# Which diffusion length for the p-type layer?

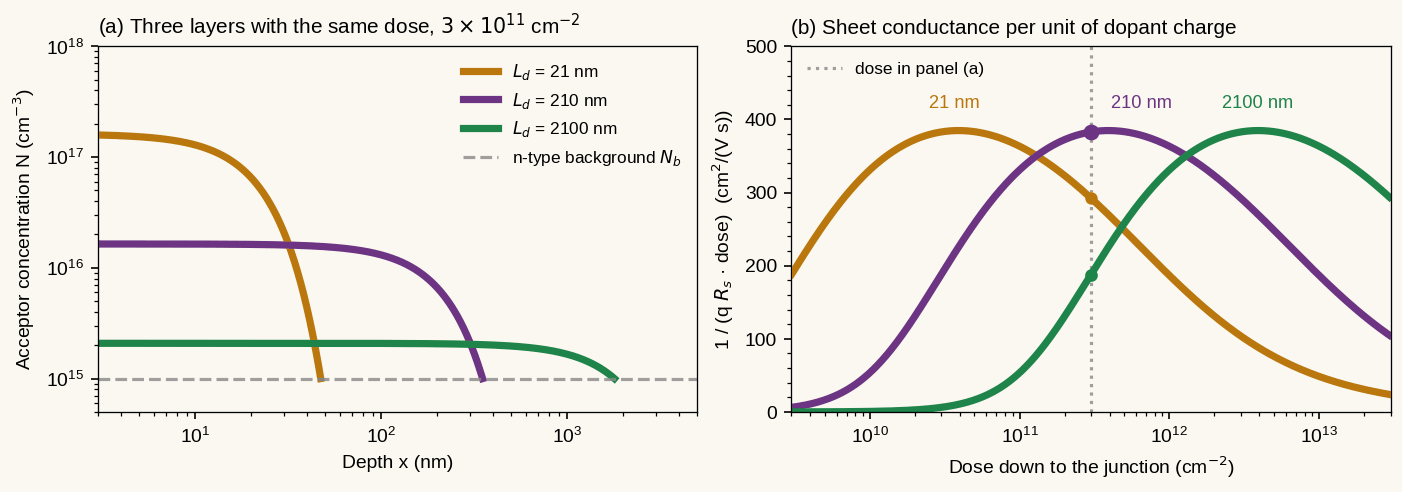

Hi Nomvula,

Take the 210 nm diffusion. For your dose of $3\times10^{11}$ cm⁻², it gives the lowest sheet resistance of the three options. If the dose changes, the choice may change too, so here is how to check it.

The curves are calculated for Gaussian acceptor profiles at 300 K, with values close to those of boron in silicon. The diffusion length $L_d$ sets how far the dopant spreads, and the n-type background is $N_b = 10^{15}$ cm⁻³. The height in panel (b) tells you how much sheet conductance each dopant atom buys. Follow the dotted line up to the purple dot, at about 380 cm²/(V s). With the elementary charge $q$ and the dose $Q$, the sheet resistance is

$$R_s = \frac{1}{q\,Q\times 380} = \frac{1}{1.6\times10^{-19}\times 3\times10^{11}\times 380} \approx 55\ \text{kΩ per square}.$$

The other two layers contain just as many acceptors, but lose conductance for different reasons.

**2100 nm: too dilute for this dose.** In panel (a), the green curve starts only about a factor of two above the dashed background and meets it at a depth of about 1.8 µm. All the way down, background donors cancel acceptors. They cancel

$$10^{15}\ \text{cm}^{-3}\times 1.8\times10^{-4}\ \text{cm} = 1.8\times10^{11}\ \text{cm}^{-2},$$

which is 60% of the dose. The remaining 40% supplies holes with a mobility of roughly 470 cm²/(V s), so each acceptor contributes on average $0.40\times470\approx190$. Compare that with the green dot.

**21 nm: too concentrated for this dose.** Do the same sum with the depth where the orange curve ends, and you'll find that the background cancels less than 2% of the dose. The loss here comes from crowding: near the surface, the concentration is above $10^{17}$ cm⁻³. Holes scatter more often from the dopant ions, and some acceptors stay neutral and supply no hole. Panel (b) shows only the combined effect, but the model behind it puts most of the loss in the mobility: in a 21 nm layer with nearly this dose, about 90% of the acceptors still supply holes.

So when should you switch?

- **Use 21 nm** if the junction has to be shallower than 100 nm. Only this layer qualifies. At your dose, its calculated sheet resistance is about 30% higher than that of the 210 nm layer.
- **Use 210 nm** from your dose up to the purple–green crossing in panel (b), at about $1.3\times10^{12}$ cm⁻².
- **Use 2100 nm** above that, where the green curve is highest.

The three curves have the same shape, each shifted by a factor of ten. Make a layer ten times deeper and give it ten times the dose, and every concentration in it stays the same; in this calculation, so does the conductance per acceptor.

The orange curve is highest at the left of panel (b), but don't choose 21 nm for low resistance there. The calculation leaves out the depletion region at the junction, which holds almost no holes. With no voltage applied, it reaches roughly 0.9 µm into the background. The donor charge there must be balanced by ionised acceptors in your layer:

$$10^{15}\ \text{cm}^{-3}\times 0.9\times10^{-4}\ \text{cm} = 9\times10^{10}\ \text{cm}^{-2}.$$

A 21 nm layer with a dose below about $10^{11}$ cm⁻² therefore hardly conducts. At your dose, 210 nm still wins: the 21 nm layer loses a similar number of holes, and the 2100 nm layer is too far behind to catch up.

Furnace time could also overrule the resistance. $L_d$ grows as the square root of time, so at the same temperature and with a constant diffusion coefficient, each step up in $L_d$ takes a hundred times longer.

Please don't fix the resistor's dimensions from the 55 kΩ alone. Junction depletion can take up to about a third of the holes in the 210 nm layer, and depletion at the surface can take more. Both raise the resistance, so run a test piece first.

Best wishes,
Henrik

Cost: the calculation behind this needed 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
